# Harmonic decay of an annealed HfO₂–ZrO₂ nanolaminate

## 1. Result

A laminate of period $P$ is annealed for a time $t$ with constant interdiffusivity $D$. Let $a_j$ be the amplitude of the $j$-th composition harmonic and $I_j$ the kinematic intensity of the $j$-th satellite. For $j\ge 1$ and $a_j(0)\neq 0$,

$$\frac{a_j(t)}{a_j(0)}=e^{-4\pi^2j^2Dt/P^2},\qquad \frac{I_j(t)}{I_j(0)}=e^{-8\pi^2j^2Dt/P^2}.$$

The second relation requires a scattering density that is linear in composition.

## 2. Laminate and premises

**Growth.** One supercycle has $n_H$ cycles of HfO₂ and $n_Z$ cycles of ZrO₂, with growth per cycle $g_H$ and $g_Z$. Hence

$$P=n_Hg_H+n_Zg_Z,\qquad w=n_Zg_Z,\qquad f=\frac{w}{P},$$

where $w$ is the ZrO₂ layer thickness and $f$ its share of the period.

**Coordinates.** The axis $z$ is normal to the layers. The stack fills $0\le z\le L$ with $L=NP$ and $N$ a positive integer. It starts and ends with half a ZrO₂ layer, so $z=0$ and $z=L$ are centres of ZrO₂ layers cut in half.

**Composition.** $x(z,t)$ is the Zr fraction on the cation sites, as in Hf$_{1-x}$Zr$_x$O₂.

Premises for the anneal:

1. Composition depends on $z$ and $t$ alone, and is treated as a continuum.
2. The cation site density $n_c$ is uniform and fixed. All cation sites are filled, and $L$ and $P$ do not change.
3. The Zr flux is $J_{Zr}=-n_cD\,\partial x/\partial z$, with $D>0$ independent of $x$, $z$ and $t$.
4. No cation crosses $z=0$ or $z=L$.
5. The initial profile $x_0(z)$ is the layer sequence above. The solution approaches it in mean square as $t\to0$.

## 3. Diffusion equation

The Zr and Hf densities are $n_cx$ and $n_c(1-x)$. Conservation of each cation gives

$$n_c\frac{\partial x}{\partial t}=-\frac{\partial J_{Zr}}{\partial z},\qquad -n_c\frac{\partial x}{\partial t}=-\frac{\partial J_{Hf}}{\partial z}.$$

Adding them gives $\partial(J_{Zr}+J_{Hf})/\partial z=0$. The sum of the fluxes is therefore uniform. It vanishes at the closed ends, so $J_{Hf}=-J_{Zr}$ throughout, and one flux law describes the exchange.

Inserting premise 3 into the Zr balance, with $D$ and $n_c$ constant,

$$\frac{\partial x}{\partial t}=D\frac{\partial^2x}{\partial z^2},\qquad \frac{\partial x}{\partial z}=0\ \text{ at } z=0,L. \tag{1}$$

## 4. Decay of a cosine mode

For $m=0,1,2,\dots$ define

$$K_m=\frac{\pi m}{L},\qquad b_m(t)=\frac1L\int_0^Lx(z,t)\cos(K_mz)\,dz.$$

For $t>0$ the solution of (1) is smooth, so differentiation may pass under the integral:

$$\dot b_m=\frac DL\int_0^L\frac{\partial^2x}{\partial z^2}\cos(K_mz)\,dz.$$

Integrate by parts once:

$$\dot b_m=\frac DL\left[\frac{\partial x}{\partial z}\cos(K_mz)\right]_0^L+\frac{DK_m}{L}\int_0^L\frac{\partial x}{\partial z}\sin(K_mz)\,dz.$$

The bracket vanishes because the ends are closed. Integrate by parts again:

$$\dot b_m=\frac{DK_m}{L}\Big[x\sin(K_mz)\Big]_0^L-\frac{DK_m^2}{L}\int_0^Lx\cos(K_mz)\,dz.$$

This bracket vanishes because $\sin 0=\sin(\pi m)=0$. What remains is

$$\dot b_m=-DK_m^2\,b_m\quad\Rightarrow\quad b_m(t)=b_m(0)\,e^{-DK_m^2t}. \tag{2}$$

Premise 5 makes $b_m$ continuous at $t=0$, which fixes the constant of integration. Each mode decays independently of the others.

## 5. Modes present in a periodic laminate

Extend $x_0$ to the whole line as an even function of period $P$. The layer sequence permits this, since $z=0$ is a mirror plane of the repeated pattern. The sine part of an even function integrates to zero, so

$$b_m(0)=\frac1{2L}\int_{-L}^{L}x_0(z)\,e^{-iK_mz}\,dz.$$

The integrand has period $2L$. Shifting its argument by $P$ leaves the integral unchanged. The shift also leaves $x_0$ unchanged and multiplies the exponential by $e^{-iK_mP}=e^{-i\pi m/N}$. Therefore

$$b_m(0)\left(1-e^{-i\pi m/N}\right)=0.$$

Either $b_m(0)=0$, or $m=2Nj$ with integer $j$. The surviving modes have

$$K_{2Nj}=\frac{2\pi j}{P}\equiv q_j,\qquad a_j(t)\equiv b_{2Nj}(t).$$

By (2), a mode that starts at zero stays at zero. The laminate thus keeps its period during the anneal, and

$$a_j(t)=a_j(0)\,e^{-Dq_j^2t}=a_j(0)\,e^{-4\pi^2j^2Dt/P^2}. \tag{3}$$

The cosines are complete on $[0,L]$, and $\int_0^L\cos^2(K_mz)\,dz=L/2$ for $m\ge1$. The profile is therefore

$$x(z,t)=a_0+2\sum_{j=1}^{\infty}a_j(0)\,e^{-Dq_j^2t}\cos(q_jz). \tag{4}$$

Since $0\le x_0\le1$, each $|a_j(0)|\le1$. The factor $e^{-Dq_j^2t}$ then makes the series and its termwise derivatives converge uniformly for $t\ge t_0>0$. Each term satisfies (1), hence so does the sum. The mean composition $a_0$ does not change.

## 6. Starting amplitudes from the cycle counts

Let the as-grown layers be pure with abrupt interfaces. Then $x_0=1$ for $|z|<w/2$ and $x_0=0$ in the rest of the period centred on $z=0$. The average over $L$ equals the average over one period:

$$a_j(0)=\frac1P\int_{-w/2}^{w/2}\cos\frac{2\pi jz}{P}\,dz=\frac{\sin(\pi jf)}{\pi j},\qquad a_0=f. \tag{5}$$

An order is absent when $jf$ is an integer. For equal layer thicknesses, $f=1/2$ and all even orders are absent; their intensity ratios are undefined. The decay factor in (3) does not contain $f$. Cycle counts enter it through $P$.

## 7. Second route: spreading of the layers

The even periodic extension turns the closed stack into an infinite laminate. Mirror symmetry supplies zero slope at $z=0$ and $z=L$. The bounded solution on the line is the convolution of $x_0$ with

$$G(s,t)=\frac{1}{\sqrt{4\pi Dt}}\,e^{-s^2/4Dt}.$$

Apply it to one harmonic. The part odd in $s$ drops out:

$$\int_{-\infty}^{\infty}G(s,t)\cos\big(q(z-s)\big)ds=M(q)\cos(qz),\qquad M(q)=\int_{-\infty}^{\infty}G(s,t)\cos(qs)\,ds.$$

To find $M$, differentiate with respect to $q$ and use $sG=-2Dt\,\partial G/\partial s$:

$$\frac{dM}{dq}=-\int_{-\infty}^{\infty}sG\sin(qs)\,ds=2Dt\int_{-\infty}^{\infty}\frac{\partial G}{\partial s}\sin(qs)\,ds=-2Dt\,q\,M.$$

The last step is an integration by parts with $G\to0$ at both limits. Since $M(0)=1$, $M(q)=e^{-Dq^2t}$. With $q=q_j$ this is the factor in (3).

Convolving $G$ with the abrupt layers gives the same profile in real space:

$$x(z,t)=\frac12\sum_{n=-\infty}^{\infty}\left[\operatorname{erf}\frac{z-nP+w/2}{2\sqrt{Dt}}-\operatorname{erf}\frac{z-nP-w/2}{2\sqrt{Dt}}\right]. \tag{6}$$

## 8. Satellite amplitude

Premises for the diffraction scans:

1. Scattering is kinematic: each ray scatters once, and refraction and absorption inside the stack are left out.
2. The momentum transfer $q$ is normal to the layers, $q=4\pi\sin\theta/\lambda$, with scattering angle $2\theta$ and wavelength $\lambda$.
3. The intensity considered is that of the laminate alone, taken at the satellite position.
4. The atomic scattering factors $F_{Hf},F_{Zr},F_O$ at given $q$ do not depend on composition. They and the instrument factors are equal in all scans compared.

The scattering density, with two oxygen atoms per cation, is

$$\rho=n_c\left[(1-x)F_{Hf}+xF_{Zr}+2F_O\right]=\alpha+\beta x,\qquad \beta=n_c(F_{Zr}-F_{Hf}).$$

The contrast is linear in $x$ because $n_c$ and the scattering factors are independent of $x$. Assume $\beta\ne0$ at the satellite position. The amplitude per unit area, in the convention $e^{-iqz}$, is

$$A(q,t)=\int_0^L\left[\alpha(q)+\beta(q)x(z,t)\right]e^{-iqz}\,dz.$$

Evaluate it at $q=q_j$, $j\ge1$, with (4). The stack holds $N$ whole periods, so:

- $\int_0^Le^{-iq_jz}dz=0$, which removes $\alpha$ and $a_0$.
- $\int_0^L\cos(q_lz)\sin(q_jz)\,dz=0$ for all integers $l$, which removes the imaginary part of the exponential.
- $\int_0^L\cos(q_lz)\cos(q_jz)\,dz=\tfrac L2\delta_{lj}$ for $l\ge1$, which selects one harmonic.

The factor 2 in (4) cancels the $1/2$:

$$A(q_j,t)=\beta(q_j)\,L\,a_j(t). \tag{7}$$

The satellite of order $j$ lies at $\sin\theta_j=j\lambda/2P$, provided this is at most 1. It reads one composition harmonic.

## 9. Intensity decay

Let $C_j$ collect the time-independent instrument factors. Then

$$I_j(t)=C_j|A(q_j,t)|^2=C_j|\beta(q_j)|^2L^2a_j(t)^2.$$

In a ratio the prefactors cancel. Squaring (3) doubles the exponent:

$$\boxed{\frac{I_j(t)}{I_j(0)}=\left[\frac{a_j(t)}{a_j(0)}\right]^2=e^{-8\pi^2j^2Dt/P^2}} \tag{8}$$

**Interdiffusivity from two scans.** Solving (8) for $D$,

$$D=\frac{P^2}{8\pi^2j^2t}\,\ln\frac{I_j(0)}{I_j(t)}.$$

Putting an intensity ratio into the amplitude law (3) would replace the 8 by 4 and return twice the correct $D$.

**Consistency between orders.** The quantity

$$S(t)=\frac1{j^2}\ln\frac{I_j(0)}{I_j(t)}=\frac{8\pi^2Dt}{P^2}$$

is the same for every order present and grows linearly in $t$. A data set that violates either property contradicts at least one premise.

**Half-life.** Setting (8) to $1/2$ gives

$$t_{1/2,j}=\frac{P^2\ln2}{8\pi^2j^2D}. \tag{9}$$

**Choice of supercycle.** Multiply both $n_H$ and $n_Z$ by an integer $r$ at fixed growth per cycle. Then $f$ and all $a_j(0)$ stay the same, $P$ becomes $rP$, and every half-life grows by $r^2$.

## 10. Two changes of premise

**Time-dependent temperature.** Let $D$ depend on time but not on position or composition. The integrations by parts in Section 4 hold at each instant, so $\dot b_m=-D(t)K_m^2b_m$. Integration replaces $Dt$ in (3) and (8) by

$$\Theta(t)=\int_0^tD(t')\,dt'.$$

A ramp and a hold therefore contribute additively to $\Theta$.

**Contrast with a quadratic term.** Let $\rho=\alpha+\beta x+\gamma x^2$ with $\gamma\neq0$, and let the profile hold a single harmonic, $x=a_0+2a_1\cos(q_1z)$. Then

$$x^2=a_0^2+2a_1^2+4a_0a_1\cos(q_1z)+2a_1^2\cos(2q_1z).$$

At $q_2=2q_1$ the linear term contributes nothing, since $a_2=0$. The quadratic term gives $A(q_2)=\gamma La_1^2$. Its intensity varies as

$$a_1^4\propto e^{-4Dq_1^2t}=e^{-16\pi^2Dt/P^2}.$$

Equation (8) with $j=2$ has the exponent $-32\pi^2Dt/P^2$. This second-order satellite decays at half that rate, although $D$ is constant. Linear contrast is thus a separate condition for (8), beyond constant $D$.

## 11. Illustration: an annealed HfO₂–ZrO₂ laminate

**Stack.** A model laminate has 30 HfO₂ cycles and 20 ZrO₂ cycles per period, repeated over 4 periods. The first and last ZrO₂ layers have half the cycles each. The assumed growth per cycle is 0.1 nm for HfO₂ and 0.1 nm for ZrO₂. Then

- period $P$ = 5 nm,
- ZrO₂ share $f$ = 0.400,
- stack thickness $L$ = 20 nm.

**Anneal.** The hold lasts 600 s with an assumed constant interdiffusivity $D$ = 3 × 10⁻¹⁸ cm²/s. The dimensionless time is

$Dt/P^2$ = 0.00720.

**Harmonics and satellites.** Equations (5), (3) and (8) give:

| Order $j$ | $a_j(0)$ | $a_j(t)/a_j(0)$ | $I_j(t)/I_j(0)$ |
|---|---|---|---|
| 1 | 0.303 | 0.753 | 0.566 |
| 2 | 0.0935 | 0.321 | 0.103 |
| 3 | −0.0624 | 0.0774 | 0.00600 |

The sign of $a_j(0)$ gives the phase of the harmonic at the ZrO₂ centre and drops out of the intensity. By (9), the first satellite has a half-life of 732 s and the second one of 183 s.

The plot below shows the relative intensities of the first three satellites during the hold, on a logarithmic scale, for $P$ = 5 nm and $D$ = 3 × 10⁻¹⁸ cm²/s. Each order follows a straight line, and the slopes stand in the ratio 1 : 4 : 9, as the factor $j^2$ in (8) requires.

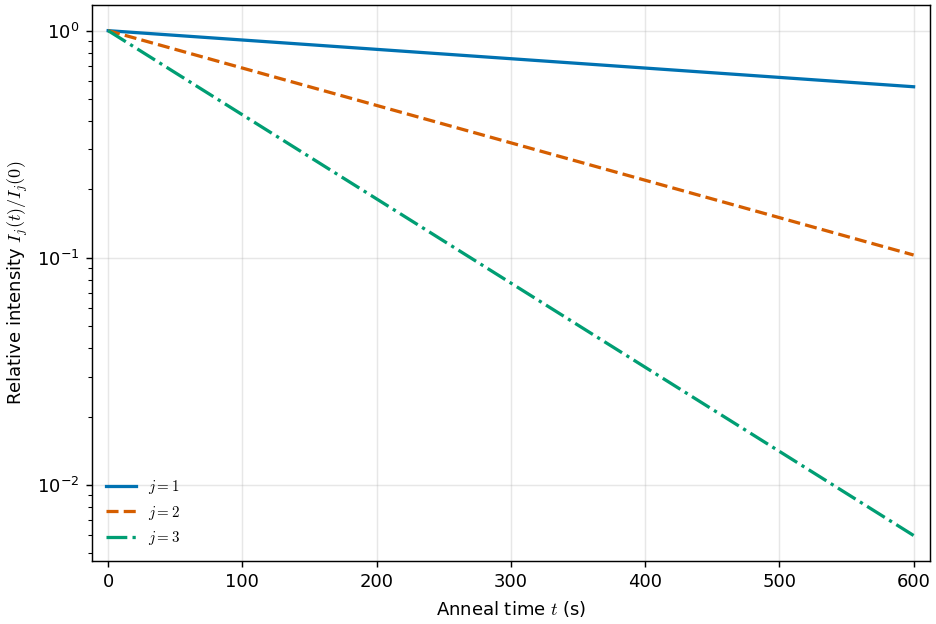

**Composition.** Equation (6) gives a Zr fraction of 0.904 at the centre of a former ZrO₂ layer and 0.0124 at the centre of a former HfO₂ layer. The mean remains 0.400.

These numbers belong to the model laminate, since they rest on the assumed growth per cycle and interdiffusivity.